Dear colleague,

Two strain coordinates suffice to show how a gold island that locks to oxidised silicon goes into compression as it grows. One coordinate is the in-plane strain, which the substrate can hold. The other is the normal strain, which stays free. The compression comes from a contraction that the island acquired while it was small and cannot undo in the plane once it is locked. Below I solve this model in closed form, put in numbers for gold, compare it with the general elastic formula, and turn it into a line that you can fit to wafer-curvature data.

\textbf{Premises and signs.} The island is a sphere of radius $R$. Its whole boundary, contact included, carries a uniform isotropic surface stress $f$, counted positive when the surface pulls inward. Strains are small, uniform in the island, and measured from the stress-free bulk crystal at the same temperature; $R$ refers to that crystal too. Tensile stress is positive. The in-plane strain is $e$ in both directions parallel to the substrate, and the normal strain is $e_z$. Up to the radius $R_0$ the island slides freely. At $R_0$ it locks to a rigid substrate, and from then on $e$ keeps its value, also in the material added later, which continues the island's lattice.

\textbf{The two modes.} Take as coordinates the dilation $d$ and the axial distortion $q$,
\begin{equation}
d=2e+e_z,\qquad q=e_z-e .
\label{modes}
\end{equation}
With bulk modulus $K>0$ and shear modulus $G>0$, the elastic energy per volume of an isotropic solid is $\frac12Kd^2+\frac23Gq^2$. The two modes do not mix.

The surface adds a term linear in the strain. At a point whose normal makes the angle $\vartheta$ with the vertical, the relative change of area is the trace of the strain less its normal component, $d-e\sin^2\vartheta-e_z\cos^2\vartheta$. Integrated over the sphere this gives
\begin{equation}
\Delta A=2\pi R^2\int_0^{\pi}\left(d-e\sin^2\vartheta-e_z\cos^2\vartheta\right)\sin\vartheta\,d\vartheta=\frac{8\pi R^2}{3}\,d .
\end{equation}
The work $f\,\Delta A$, divided by the volume $4\pi R^3/3$, is $2fd/R$. The energy per volume to be minimised over the strains is therefore
\begin{equation}
w=\frac{K}{2}\,d^2+\frac{2G}{3}\,q^2+\frac{2f}{R}\,d .
\label{energy}
\end{equation}
The surface drives the dilation and leaves the distortion alone. The energy of the unstrained surface depends on $R$ but not on the strains, so it drops out of the minimisation at given $R$.

\textbf{Before locking.} Both coordinates are free, and the minimum of (\ref{energy}) lies at
\begin{equation}
d=-\frac{2f}{KR},\qquad q=0 .
\label{free}
\end{equation}
The free island is contracted equally in all directions, and the contraction relaxes as $1/R$. Locking at $R_0$ freezes the in-plane strain at
\begin{equation}
e_0=-\frac{2f}{3KR_0} .
\label{frozen}
\end{equation}

\textbf{After locking.} Now $e=e_0$, and (\ref{modes}) ties the modes together: $q=d-3e_0$. One free coordinate remains. Setting the derivative of (\ref{energy}) with respect to $e_z$ to zero gives
\begin{equation}
Kd+\frac{4G}{3}\,q+\frac{2f}{R}=0 .
\label{vertical}
\end{equation}
Write $d_R=-2f/(KR)$ for the dilation that a free island of the present radius would have, and $d_0=3e_0$ for the one at locking. Then
\begin{equation}
d=\frac{3K\,d_R+4G\,d_0}{3K+4G},\qquad q=\frac{3K\,(d_R-d_0)}{3K+4G} .
\label{locked}
\end{equation}
The dilation is a weighted mean. The bulk modulus pulls it towards the free value at the present size, and the shear modulus holds it at the value remembered from locking. The island pays for the compromise with an axial distortion.

\textbf{The stress that the substrate supplies.} Let $s$ be the in-plane stress that the substrate must exert on the island to hold $e$. A change $\delta e$ in both directions costs the work $2s\,\delta e$ per volume, so $s=\frac12\,\partial w/\partial e$ at fixed $e_z$:
\begin{equation}
s=Kd+\frac{2f}{R}-\frac{2G}{3}\,q=-2Gq .
\label{sq}
\end{equation}
The second equality uses (\ref{vertical}). The substrate stress is thus a direct reading of the distortion. Inserting $q$ from (\ref{locked}) gives the closed solution
\begin{equation}
s=-2f\,\varphi\left(\frac1{R_0}-\frac1R\right),\qquad \varphi=\frac{6G}{3K+4G} .
\label{result}
\end{equation}
For $f>0$ and $R>R_0$ the stress is compressive. It starts at zero when the island locks and tends to the finite limit
\begin{equation}
s_\infty=-\frac{2f\varphi}{R_0} .
\label{limit}
\end{equation}
The limit is set by the size at locking, not by the final size. If $f$ is negative, the sign reverses. It also reverses if a locked island is thinned back below $R_0$, because the derivation uses the present radius and not the path to it.

\textbf{Comparison with the general statement.} The usual elastic argument uses Young's modulus $E$ and Poisson's ratio $\nu$ and needs no energy function. A free sphere under the surface pressure $2f/R$ has the linear strain $-2f(1-2\nu)/(ER)$. The locked island is this free sphere with an in-plane strain imposed on it at unchanged normal load. The imposed strain is the difference between the strain at $R_0$ and that at $R$, and the stiffness against it is the biaxial modulus $E/(1-\nu)$. The product is
\begin{equation}
s=-2f\,\frac{1-2\nu}{1-\nu}\left(\frac1{R_0}-\frac1R\right) .
\label{general}
\end{equation}
With $\frac{G}{K}=\frac{3(1-2\nu)}{2(1+\nu)}$ one finds
\begin{equation}
\frac{1-2\nu}{1-\nu}=\frac{6G}{3K+4G}=\varphi ,
\end{equation}
so the two-mode solution and the general formula agree identically, for every $R$ and every pair of positive moduli. The mode form also shows why $\varphi$ vanishes as $\nu\to1/2$. In that limit $G/K\to0$: with $K$ fixed, the distortion meets no shear stiffness, and with $G$ fixed, the island has no contraction to remember.

\textbf{Which stress is meant.} The $s$ of (\ref{result}) is the stress transmitted to the substrate. The stress inside the crystal also contains the surface pressure. Its in-plane and normal components are
\begin{equation}
\sigma_{\parallel}=s-\frac{2f}{R},\qquad \sigma_z=-\frac{2f}{R} .
\label{inside}
\end{equation}
A vertical cut through the centre of the sphere shows the balance. The interior contributes the force $\pi R^2\sigma_{\parallel}$, the cut surface contributes $2\pi Rf$, and the sum is $\pi R^2s$. At locking the interior is compressed although $s=0$. For $R\to\infty$ the two in-plane stresses coincide. Equation (\ref{inside}) can be written as
\begin{equation}
\sigma_{\parallel}=-2f\left(\frac{\varphi}{R_0}+\frac{1-\varphi}{R}\right),
\end{equation}
so for $\varphi<1$ and $f>0$ the interior compression falls during growth while the transmitted compression rises.

\textbf{Numbers for gold.} The compiled room-temperature constants of gold (Blaschke) are $C_{11}=192.44$ GPa, $C_{12}=162.98$ GPa and $C_{44}=42$ GPa. For the isotropic island I use their Voigt averages,
\begin{equation}
K=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},
\end{equation}
which are $173$ GPa and $31.1$ GPa. They give $\nu=0.415$ and $\varphi=0.290$. The surface stress $f=1.5$ N/m and the locking radius $R_0=2$ nm are assumed parameters, so the stresses below belong to the model. The frozen in-plane strain is $e_0=-0.289$\,\%. Growth then proceeds as follows.

\begin{center}
\begin{tabular}{cccc}
$R/R_0$ & $s$ (MPa) & $\sigma_{\parallel}$ (MPa) & $e_z$ (\%)\\
\hline
$1$ & $0$ & $-1500$ & $-0.289$\\
$2$ & $-218$ & $-968$ & $0.0607$\\
$5$ & $-348$ & $-648$ & $0.271$\\
$\infty$ & $-435$ & $-435$ & $0.411$\\
\end{tabular}
\end{center}

The normal strain changes sign between the first two rows. From $e_z=d-2e_0=0$ and (\ref{locked}), the crossing lies at
\begin{equation}
R_z=\frac{9K}{6K-4G}\,R_0=\frac{1+\nu}{2\nu}\,R_0 ,
\end{equation}
which requires $\nu>0$. Here $R_z=3.41$ nm. In the model, a diffraction measurement of the in-plane spacing would therefore show no change after locking, while the normal spacing would pass through its bulk value at $R_z$.

How can the island press ever harder on the substrate while its own interior relaxes? The plot shows the transmitted stress $s$ and the interior stress $\sigma_{\parallel}$ against the radius, before and after locking, for the isotropic gold averages with $f=1.5$ N/m and $R_0=2$ nm. The transmitted compression sets in at $R_0$ and grows, the interior compression falls throughout, and the two approach the common limit $s_\infty$ from opposite sides.

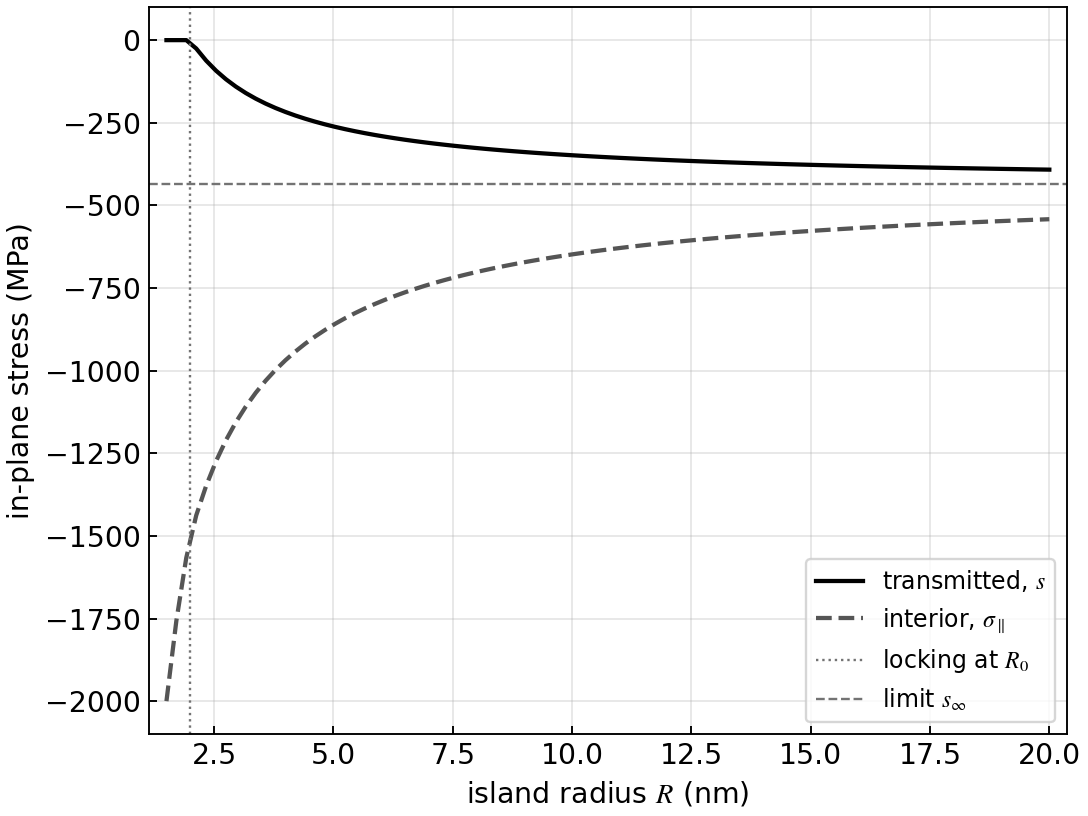

\textbf{Oriented crystals.} The two modes also describe a cubic crystal with a fourfold or threefold axis along the normal. Such an axis forbids a linear coupling of $e$ and $e_z$ to the remaining shear strains. The bulk modulus is the same, the uniform surface stress is kept as a premise, and $G$ in (\ref{energy}) becomes
\begin{equation}
G_{001}=\frac{C_{11}-C_{12}}{2},\qquad G_{111}=C_{44} .
\end{equation}
All steps from (\ref{free}) to (\ref{limit}) then hold unchanged, with these values:

\begin{center}
\begin{tabular}{lccc}
Island & $G$ (GPa) & $\varphi$ & $s_\infty$ (MPa)\\
\hline
(001) parallel to substrate & $14.7$ & $0.153$ & $-230$\\
isotropic average & $31.1$ & $0.290$ & $-435$\\
(111) parallel to substrate & $42$ & $0.367$ & $-551$\\
\end{tabular}
\end{center}

At equal $f$ and $R_0$ the (111) island reaches $2.40$ times the limiting stress of the (001) island. The surface load is the same in both; the stiffness against the axial distortion differs.

\textbf{What the curvature signal should do.} Wafer curvature responds to the force per width $S$ that the deposit exerts through the interface. Let each island occupy the substrate area $a$, let all islands lock at the same $R_0$, and let their number stay fixed without contact between them. An equal in-plane strain $\delta e$ of the substrate surface costs the work $2S\,\delta e$ per area, and the islands supply $2s\,\delta e$ per volume. With the nominal thickness $h=4\pi R^3/(3a)$, this means $S=sh$. Let $h_0$ be the nominal thickness at locking. Since $R_0/R=(h_0/h)^{1/3}$,
\begin{equation}
S=s_\infty\left(h-h_0^{1/3}h^{2/3}\right),\qquad
\frac{S}{h}=s_\infty\left[1-\left(\frac{h_0}{h}\right)^{1/3}\right] .
\label{line}
\end{equation}
For $h\ge h_0$, a plot of $S/h$ against $h^{-1/3}$ is a straight line. Its intercept at $h^{-1/3}=0$ is $s_\infty$, and it reaches zero at $h=h_0$. The slope of the raw signal is
\begin{equation}
\frac{dS}{dh}=s_\infty\left[1-\frac23\left(\frac{h_0}{h}\right)^{1/3}\right] .
\end{equation}
It jumps from zero to $s_\infty/3$ at locking and then approaches $s_\infty$. The ratio of the jump to the limiting slope contains neither $f$ nor $R_0$ nor an elastic constant, so it tests the locking picture before any parameter is fitted.

For an assumed area $a=1000$ nm$^2$ per island and the isotropic values above, the nominal thickness is $0.0335$ nm at locking and $4.19$ nm at $R=5R_0=10$ nm. The force per width at the latter point is $-1.46$ N/m.

\textbf{From the line back to the surface stress.} With $a$ counted in a micrograph, the two fitted numbers give
\begin{equation}
R_0=\left(\frac{3ah_0}{4\pi}\right)^{1/3},\qquad f=-\frac{s_\infty R_0}{2\varphi} .
\end{equation}
Take a made-up fit with $s_\infty=-400$ MPa and $h_0=0.05$ nm, at the same $a$. It yields $R_0=2.29$ nm. The surface stress follows as $2.99$ N/m for (001) islands, $1.57$ N/m for the isotropic average and $1.24$ N/m for (111) islands. The curvature line fixes the product $f\varphi$, so please determine the orientation of the islands before you quote a value of $f$.